\section*{The Lehmann representation and the Matsubara continuation}

\subsection*{1. Premises and conventions}

A quantum system has a time-independent Hamiltonian $H_0$ on a Hilbert space of finite dimension, with orthonormal eigenstates $H_0|n\rangle=E_n|n\rangle$. In the remote past it is in the canonical state at temperature $T>0$,
\begin{equation}
\rho_0=\frac{e^{-\beta H_0}}{Z},\qquad p_n=\frac{e^{-\beta E_n}}{Z},\qquad \beta=\frac{1}{k_BT},
\end{equation}
where $Z=\mathrm{Tr}\,e^{-\beta H_0}$. Brackets denote the equilibrium average, $\langle X\rangle=\mathrm{Tr}(\rho_0X)$. From then on the system evolves unitarily under
\begin{equation}
H(t)=H_0-f(t)A .
\end{equation}
The operator $A$ is Hermitian, and the force $f$ is real, with $\int_{-\infty}^{t}|f(t')|\,dt'$ finite. We seek the change in the mean of a Hermitian operator $B$ to first order in $f$. These premises are the range of validity of what follows. Because the dimension is finite, every sum over states may be exchanged with an integral.

Fourier transforms in time carry the factor $e^{+i\omega t}$, and we write
\begin{equation}
X_{nm}=\langle n|X|m\rangle,\qquad \omega_{mn}=\frac{E_m-E_n}{\hbar},\qquad X(t)=e^{iH_0t/\hbar}Xe^{-iH_0t/\hbar}.
\end{equation}
A primed sum $\sum'_{nm}$ runs over the pairs with $E_n\neq E_m$. The canonical populations of any two states obey
\begin{equation}\label{eq:boltz}
p_m=p_n\,e^{-\beta\hbar\omega_{mn}} .
\end{equation}

\subsection*{2. The response in real time}

Put $\rho=\rho_0+\rho_1$ into the von Neumann equation $i\hbar\,\partial_t\rho=[H,\rho]$. Since $[H_0,\rho_0]=0$, the terms of first order in $f$ give
\begin{equation}
i\hbar\,\partial_t\rho_1=[H_0,\rho_1]-f(t)[A,\rho_0].
\end{equation}

\paragraph{Predict.} Which change of variable removes the first term on the right? Will the response then contain the commutator or the anticommutator of $B$ and $A$? Write down your answer before reading on.

\paragraph{Answer.} Take $\tilde\rho_1=e^{iH_0t/\hbar}\rho_1e^{-iH_0t/\hbar}$. The derivatives of the exponentials cancel the term $[H_0,\rho_1]$ and leave $\partial_t\tilde\rho_1=(i/\hbar)f(t)[A(t),\rho_0]$. With $\rho_1=0$ in the remote past,
\begin{equation}
\tilde\rho_1(t)=\frac{i}{\hbar}\int_{-\infty}^{t}dt'\,f(t')\,[A(t'),\rho_0].
\end{equation}
The change in the mean of $B$ is $\delta B(t)=\mathrm{Tr}(\rho_1B)=\mathrm{Tr}(\tilde\rho_1B(t))$. Cyclic invariance of the trace turns $\mathrm{Tr}([A(t'),\rho_0]B(t))$ into $\langle[B(t),A(t')]\rangle$. As $\rho_0$ commutes with $H_0$, both times may be shifted by $-t'$. The result is the Kubo formula,
\begin{equation}\label{eq:kubo}
\delta B(t)=\int_{-\infty}^{t}dt'\,\phi_{BA}(t-t')f(t'),\qquad \phi_{BA}(t)=\frac{i}{\hbar}\langle[B(t),A]\rangle .
\end{equation}
The kernel is real, because $i$ times the commutator of two Hermitian operators is Hermitian.

Now choose $f(t)=\mathrm{Re}(f_0e^{-izt})$ with $\mathrm{Im}\,z>0$, a force that grows from zero and meets the integrability premise. Using $t-t'$ as the integration variable gives $\delta B(t)=\mathrm{Re}[\chi_{BA}(z)f_0e^{-izt}]$, with the susceptibility
\begin{equation}\label{eq:laplace}
\chi_{BA}(z)=\int_0^\infty dt\,e^{izt}\phi_{BA}(t).
\end{equation}
The retarded function is its limit from above at real frequency, $\chi^R_{BA}(\omega)=\chi_{BA}(\omega+i0)$.

\subsection*{3. The Lehmann sum}

\paragraph{Predict.} Insert a complete set of eigenstates between $B(t)$ and $A$. Which frequencies appear, and what does a pair of equally populated states contribute?

\paragraph{Answer.} The matrix elements evolve as $B(t)_{nm}=B_{nm}e^{-i\omega_{mn}t}$. The two orderings in the commutator are therefore
\begin{equation}\label{eq:order}
\langle B(t)A\rangle=\sum_{nm}p_nB_{nm}A_{mn}e^{-i\omega_{mn}t},\qquad
\langle AB(t)\rangle=\sum_{nm}p_mB_{nm}A_{mn}e^{-i\omega_{mn}t},
\end{equation}
where in the second sum the trace has been taken over the states $m$. Subtracting them gives
\begin{equation}
\phi_{BA}(t)=\frac{i}{\hbar}{\sum_{nm}}'(p_n-p_m)B_{nm}A_{mn}e^{-i\omega_{mn}t}.
\end{equation}
The kernel oscillates at the transition frequencies of $H_0$. Pairs of equal energy have equal populations and drop out, which allows the prime. For $\mathrm{Im}\,z>0$ each remaining term has a convergent transform,
\begin{equation}
i\int_0^\infty dt\,e^{i(z-\omega_{mn})t}=\frac{1}{\omega_{mn}-z},
\end{equation}
since the exponential vanishes at the upper limit. Equation~\eqref{eq:laplace} becomes the Lehmann representation,
\begin{equation}\label{eq:lehmann}
\chi_{BA}(z)=\frac{1}{\hbar}{\sum_{nm}}'\frac{(p_n-p_m)B_{nm}A_{mn}}{\omega_{mn}-z}.
\end{equation}

We use this sum to define $\chi_{BA}$ on the rest of the complex plane as well. It is a rational function whose poles are simple and lie at nonzero real transition frequencies, so it is analytic in both open half-planes and at $z=0$. From $|\omega_{mn}-z|\geq|\mathrm{Im}\,z|$ follows the bound
\begin{equation}\label{eq:bound}
|\chi_{BA}(z)|\leq\frac{1}{\hbar\,|\mathrm{Im}\,z|}{\sum_{nm}}'|p_n-p_m|\,|B_{nm}A_{mn}| .
\end{equation}

\subsection*{4. The spectral function}

\paragraph{Predict.} Equation~\eqref{eq:lehmann} is fixed by the positions and weights of its poles. Which distribution on the real axis holds this information, and how is it related to the values of $\chi_{BA}$ just above and just below the axis?

\paragraph{Answer.} Define the spectral function as the Fourier transform of the commutator over all times. With $\int dt\,e^{i\omega t}=2\pi\delta(\omega)$,
\begin{equation}\label{eq:spec}
\chi''_{BA}(\omega)=\frac{1}{2\hbar}\int_{-\infty}^{\infty}dt\,e^{i\omega t}\langle[B(t),A]\rangle
=\frac{\pi}{\hbar}{\sum_{nm}}'(p_n-p_m)B_{nm}A_{mn}\,\delta(\omega-\omega_{mn}).
\end{equation}
Divide by $\pi(\omega-z)$ and integrate over $\omega$. Each delta function reproduces one term of \eqref{eq:lehmann}, so for $z$ off the real axis
\begin{equation}\label{eq:rep}
\chi_{BA}(z)=\int_{-\infty}^{\infty}\frac{d\omega}{\pi}\,\frac{\chi''_{BA}(\omega)}{\omega-z}.
\end{equation}
The Sokhotski--Plemelj identity for distributions, $1/(x\mp i0)=\mathcal P(1/x)\pm i\pi\delta(x)$ with $\mathcal P$ the principal value, gives the two boundary values:
\begin{equation}
\chi_{BA}(\omega\pm i0)=\mathcal P\!\int\frac{d\omega'}{\pi}\,\frac{\chi''_{BA}(\omega')}{\omega'-\omega}\pm i\chi''_{BA}(\omega).
\end{equation}
The jump across the axis is thus $2i\chi''_{BA}$. For $B\neq A$ the products $B_{nm}A_{mn}$ may be complex, and $\chi''_{BA}$ need not be real. For $B=A$ they equal $|A_{nm}|^2$, so $\chi''_{AA}=\mathrm{Im}\,\chi^R_{AA}$. By \eqref{eq:boltz}, $p_n-p_m$ has the sign of $\omega_{mn}$, and hence $\omega\chi''_{AA}(\omega)\geq0$.

\paragraph{Predict.} Does $\chi''_{BA}$ determine the whole spectrum of the equilibrium fluctuations? Recall which pairs dropped out of the commutator.

\paragraph{Answer.} Those pairs survive in the correlation function $\langle B(t)A\rangle-\langle B\rangle\langle A\rangle$, where they form the constant
\begin{equation}\label{eq:D}
D=\sum_{E_n=E_m}p_nB_{nm}A_{mn}-\langle B\rangle\langle A\rangle .
\end{equation}
By \eqref{eq:order}, the Fourier transform of this correlation function is
\begin{equation}
S_{BA}(\omega)=2\pi D\,\delta(\omega)+2\pi{\sum_{nm}}'p_nB_{nm}A_{mn}\,\delta(\omega-\omega_{mn}).
\end{equation}
Write $p_n-p_m=p_n(1-e^{-\beta\hbar\omega_{mn}})$ in \eqref{eq:spec}, and let the delta function replace $\omega_{mn}$ by $\omega$. Comparison gives the fluctuation-dissipation theorem,
\begin{equation}
\chi''_{BA}(\omega)=\frac{1-e^{-\beta\hbar\omega}}{2\hbar}\,S_{BA}(\omega).
\end{equation}
The prefactor vanishes at $\omega=0$ and removes the term in $D$. The spectral function therefore fixes the fluctuations at nonzero frequency and leaves $D$ undetermined.

\subsection*{5. The correlator in imaginary time}

Setting $t=-i\tau$ gives $B(-i\tau)=e^{\tau H_0/\hbar}Be^{-\tau H_0/\hbar}$. We define the ordered correlator, with the later imaginary time on the left and with a positive overall sign, by
\begin{equation}
G(\tau)=\begin{cases}
\langle B(-i\tau)A\rangle-\langle B\rangle\langle A\rangle, & 0<\tau<\beta\hbar,\\
\langle AB(-i\tau)\rangle-\langle B\rangle\langle A\rangle, & -\beta\hbar<\tau<0 .
\end{cases}
\end{equation}

\paragraph{Predict.} The Boltzmann operator is itself an evolution through the imaginary time $\beta\hbar$. How are $G(\tau-\beta\hbar)$ and $G(\tau)$ related, and which frequencies does a Fourier series of $G$ contain?

\paragraph{Answer.} For $0<\tau<\beta\hbar$, cyclic invariance of the trace gives
\begin{equation}
\langle AB(-i\tau+i\beta\hbar)\rangle=\frac1Z\mathrm{Tr}\!\left[e^{-\beta H_0}Ae^{-\beta H_0}B(-i\tau)e^{\beta H_0}\right]=\langle B(-i\tau)A\rangle .
\end{equation}
Thus $G(\tau-\beta\hbar)=G(\tau)$. A function of period $\beta\hbar$ has a Fourier series in the bosonic Matsubara frequencies $\nu_k$, and we normalise its coefficients as
\begin{equation}\label{eq:Mk}
M_k=\frac1\hbar\int_0^{\beta\hbar}d\tau\,e^{i\nu_k\tau}G(\tau),\qquad \nu_k=\frac{2\pi k}{\beta\hbar},\qquad k=0,\pm1,\pm2,\dots
\end{equation}
The factor $1/\hbar$ gives $M_k$ the dimension of a susceptibility. On the interval of integration, \eqref{eq:order} and \eqref{eq:D} give
\begin{equation}\label{eq:G}
G(\tau)=D+{\sum_{nm}}'p_nB_{nm}A_{mn}e^{-\omega_{mn}\tau}.
\end{equation}

\paragraph{Predict.} This sum contains $p_n$, whereas the Lehmann sum contains $p_n-p_m$. Where will $p_m$ come from when you carry out the integral in \eqref{eq:Mk}?

\paragraph{Answer.} It comes from the upper limit. There $e^{i\nu_k\beta\hbar}=1$, and \eqref{eq:boltz} converts the remaining exponential:
\begin{equation}\label{eq:key}
p_n\int_0^{\beta\hbar}d\tau\,e^{(i\nu_k-\omega_{mn})\tau}
=p_n\,\frac{e^{-\beta\hbar\omega_{mn}}-1}{i\nu_k-\omega_{mn}}
=\frac{p_n-p_m}{\omega_{mn}-i\nu_k}.
\end{equation}
The denominator is nonzero for every pair in the primed sum. The constant $D$ integrates to $\beta\hbar D$ for $k=0$ and to zero for $k\neq0$. Multiplying \eqref{eq:key} by $B_{nm}A_{mn}/\hbar$ and summing reproduces \eqref{eq:lehmann} at $z=i\nu_k$, so
\begin{equation}\label{eq:main}
M_k=\chi_{BA}(i\nu_k)+\beta D\,\delta_{k0}.
\end{equation}
For $k>0$ the point $i\nu_k$ lies in the half-plane where \eqref{eq:laplace} converges. The equilibrium coefficient $M_k$ is then the real-time response to a force growing as $e^{\nu_kt}$.

\subsection*{6. The coefficient at zero frequency}

\paragraph{Predict.} The value $\chi_{BA}(0)$ is the linear response of the isolated system in the limit of slow switching. Which static response could the coefficient $M_0$ describe?

\paragraph{Answer.} Consider the canonical state of $H_0-fA$ with constant $f$ at the same temperature, and call the derivative of its mean of $B$ at $f=0$ the isothermal susceptibility $\chi^T_{BA}$. Duhamel's formula for the derivative of a matrix exponential reads
\begin{equation}
\frac{\partial}{\partial f}e^{-\beta(H_0-fA)}\Big|_{f=0}=\int_0^\beta d\lambda\,e^{-\lambda H_0}Ae^{-(\beta-\lambda)H_0}.
\end{equation}
Its trace is $\beta Z\langle A\rangle$, and its trace with $B$ is $Z\int_0^\beta d\lambda\,\langle B(-i\hbar\lambda)A\rangle$. The quotient rule, followed by the substitution $\tau=\hbar\lambda$, gives
\begin{equation}\label{eq:iso}
\chi^T_{BA}=\int_0^\beta d\lambda\,\langle B(-i\hbar\lambda)A\rangle-\beta\langle B\rangle\langle A\rangle=M_0=\chi_{BA}(0)+\beta D .
\end{equation}
For $B=A$, choose the eigenstates so that $A$ is diagonal within each degenerate level. Then $D=\sum_np_nA_{nn}^2-(\sum_np_nA_{nn})^2$ is a variance, and $\chi^T_{AA}\geq\chi_{AA}(0)$. Whenever $D\neq0$, the coefficient $M_0$ is not a value of the function to be continued.

\subsection*{7. The continuation to real frequency}

\paragraph{Predict.} Suppose an analytic function takes the values $M_k$ at all points $i\nu_k$ with $k\geq1$. Must it be $\chi_{BA}$? Try to construct a function that vanishes at all these points.

\paragraph{Answer.} The function $e^{\beta\hbar z}-1$ vanishes at every $i\nu_k$, so any multiple of it can be added without changing the data. It grows without bound as $\mathrm{Re}\,z\to+\infty$, however, whereas $\chi_{BA}$ obeys \eqref{eq:bound}. This difference supplies the missing condition.

Fix $\eta$ with $0<\eta<\nu_1$. Let $F$ be analytic for $\mathrm{Im}\,z>0$ and bounded for $\mathrm{Im}\,z>\eta$, with $F(i\nu_k)=M_k$ for all $k\geq1$. By \eqref{eq:bound} and \eqref{eq:main}, the difference $F-\chi_{BA}$ is a bounded analytic function of $w=z-i\eta$ in the half-plane $\mathrm{Im}\,w>0$, with zeros at $w_k=i(\nu_k-\eta)$. Blaschke's theorem states that the zeros of such a function, unless it vanishes identically, satisfy $\sum_k\mathrm{Im}\,w_k/(1+|w_k|^2)<\infty$, with $w$ measured in any fixed unit. In units of $\nu_1$ our zeros give
\begin{equation}
\sum_{k\geq1}\frac{k-\eta/\nu_1}{1+(k-\eta/\nu_1)^2},
\end{equation}
whose terms behave as $1/k$, so the sum diverges. Hence $F=\chi_{BA}$ for $\mathrm{Im}\,z>\eta$, and by the identity theorem throughout the upper half-plane. The retarded function is
\begin{equation}\label{eq:cont}
\chi^R_{BA}(\omega)=F(\omega+i0)=M_k\big|_{\,i\nu_k\to\,\omega+i0},\qquad k>0,
\end{equation}
where the replacement is made in an expression for $M_k$ that is analytic and bounded in the stated sense.

The order of the steps matters. Replacing $i\nu_k$ by $z$ under the integral in \eqref{eq:Mk} gives an entire function, which cannot have the poles of \eqref{eq:lehmann}. One must integrate first, set $e^{i\nu_k\beta\hbar}=1$ as in \eqref{eq:key}, and then continue.

\subsection*{8. A tunnelling system in amorphous silica}

Model a defect in an amorphous silica gate oxide as a charge $q$ that occupies one of two wells, at positions $\pm\ell$ along the local electric field $f$. With Pauli matrices in the basis of the two wells, asymmetry $\Delta$ and tunnelling energy $\Delta_0>0$,
\begin{equation}
H_0=\tfrac12(\Delta\,\sigma_z-\Delta_0\,\sigma_x),\qquad A=B=d\,\sigma_z,\qquad d=q\ell .
\end{equation}
The susceptibility $\chi$ is then the polarisability of the defect. Put $E=\sqrt{\Delta^2+\Delta_0^2}$, $\cos\theta=\Delta/E$ and $\sin\theta=\Delta_0/E$. The states $|-\rangle=(\sin\frac\theta2,\cos\frac\theta2)$ and $|+\rangle=(\cos\frac\theta2,-\sin\frac\theta2)$ have energies $-E/2$ and $+E/2$, and
\begin{equation}
A_{\pm\pm}=\pm d\cos\theta,\qquad A_{+-}=A_{-+}=d\sin\theta,\qquad p_\pm=\frac{e^{\mp\beta E/2}}{2\cosh(\beta E/2)}.
\end{equation}

\paragraph{Predict.} Which matrix elements produce the poles, and which produce $D$? What happens to $D$ for symmetric wells?

\paragraph{Answer.} The off-diagonal elements produce the poles. With $p_--p_+=\tanh(\beta E/2)$, the two terms of \eqref{eq:lehmann} are proportional to $1/(E-\hbar z)$ and $1/(E+\hbar z)$, and they add to
\begin{equation}\label{eq:tls}
\chi(z)=\frac{K}{E^2-\hbar^2z^2},\qquad K=2Ed^2\sin^2\!\theta\,\tanh\frac{\beta E}{2}.
\end{equation}
Equation~\eqref{eq:spec} gives the spectral function
\begin{equation}
\chi''(\omega)=\frac{\pi K}{2E}\left[\delta(\hbar\omega-E)-\delta(\hbar\omega+E)\right].
\end{equation}
The diagonal elements produce $D$. Since $\langle A\rangle=-d\cos\theta\tanh(\beta E/2)$, equations \eqref{eq:D} and \eqref{eq:G} give
\begin{equation}\label{eq:Gtls}
D=\frac{d^2\cos^2\theta}{\cosh^2(\beta E/2)},\qquad
G(\tau)=D+d^2\sin^2\!\theta\,\frac{\cosh[E(\beta/2-\tau/\hbar)]}{\cosh(\beta E/2)}.
\end{equation}
For symmetric wells $\cos\theta=0$, and $D$ vanishes.

A static field replaces $\Delta$ by $\Delta-2df$, so $\chi^T=-2d\,\partial\langle A\rangle/\partial\Delta$. Differentiating the factor $\cos\theta$ yields $K/E^2=\chi(0)$, and differentiating the population difference yields $\beta D$. This confirms \eqref{eq:iso} and identifies $\beta D$ as the contribution of the readjusted populations.

\paragraph{Numerical illustration.} Assume the model parameters $\Delta=$ 0.03 meV, $\Delta_0=$ 0.04 meV and $\ell=$ 0.02 nm, with $q$ assumed equal to the elementary charge; the results below belong to this model. At $T=$ 0.2 K the splitting is $E=$ 0.0500 meV, with $\beta E=$ 2.90 and a resonance frequency $E/h=$ 12.1 GHz.

The table compares two calculations, with SI polarisabilities expressed as volumes by dividing by $4\pi\varepsilon_0$. The third column is the numerical integral \eqref{eq:Mk} of the correlator \eqref{eq:Gtls}; its sine part vanishes because $G$ is symmetric about $\tau=\beta\hbar/2$. The fourth column is the Lehmann result \eqref{eq:tls} at $z=i\nu_k$.

\begin{center}
\begin{tabular}{cccc}
\hline
$k$ & $\hbar\nu_k$ (meV) & $M_k/4\pi\varepsilon_0$ (nm$^3$) & $\chi(i\nu_k)/4\pi\varepsilon_0$ (nm$^3$)\\
\hline
0 & 0 & 15.59 & 13.21\\
1 & 0.108 & 2.321 & 2.321\\
2 & 0.217 & 0.6684 & 0.6684\\
3 & 0.325 & 0.3057 & 0.3057\\
\hline
\end{tabular}
\end{center}

The columns agree for $k>0$. At $k=0$ they differ by $\beta D/4\pi\varepsilon_0=$ 2.38 nm$^3$, as \eqref{eq:main} requires.

The coefficients $M_k$ with $k>0$ lie on the smooth curve $\chi(i\nu)=K/(E^2+\hbar^2\nu^2)$, while $M_0=\chi^T$ stands above it by $\beta D$, the contribution of the readjusted populations. The points are the numerical integrals of the table and the curve is \eqref{eq:tls} along the imaginary axis, both divided by $4\pi\varepsilon_0$, for $E=$ 0.0500 meV and $T=$ 0.2 K.

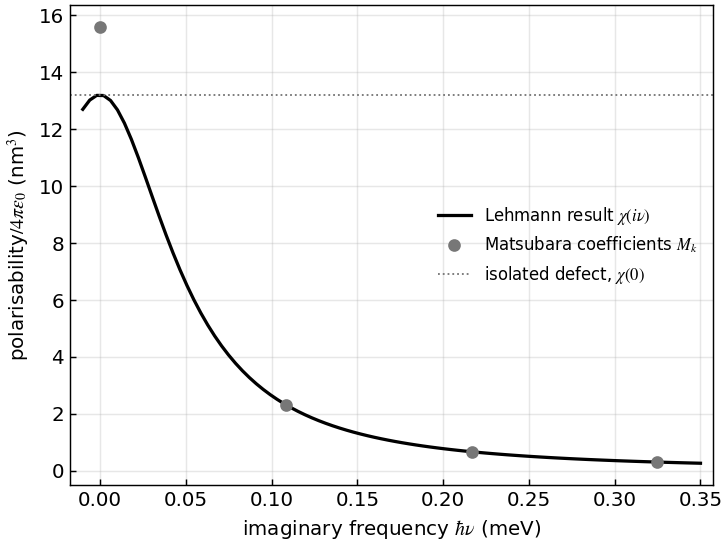

\paragraph{Predict.} The tabulated coefficients fall steadily and show no peak. Knowing that there is a single pair of poles, can you recover the resonance from them? Which entry must you leave out?

\paragraph{Answer.} Leave out $M_0$, which contains $\beta D$. For $k>0$ we have $K=M_k(E^2+\hbar^2\nu_k^2)$. Equating this expression for $k=1$ and $k=2$, with $\nu_2=2\nu_1$, gives
\begin{equation}
E=\hbar\nu_1\sqrt{\frac{4M_2-M_1}{M_1-M_2}},\qquad K=M_1\left(E^2+\hbar^2\nu_1^2\right).
\end{equation}
The numerical integrals return $E=$ 0.0500 meV, the splitting of the model. The function $K/(E^2-\hbar^2z^2)$ is analytic in the upper half-plane and bounded for $\mathrm{Im}\,z>\eta$, so \eqref{eq:cont} applies: away from the poles, $\nu_k^2$ is replaced by $-\omega^2$. For a drive at $\omega/2\pi=$ 10 GHz, below the resonance, the two imaginary-time coefficients give $\chi^R/4\pi\varepsilon_0=$ 41.8 nm$^3$. This value is real and positive, so the induced dipole oscillates in phase with the field, with 3.17 times the amplitude that the same field strength induces in the isolated defect in the slow limit.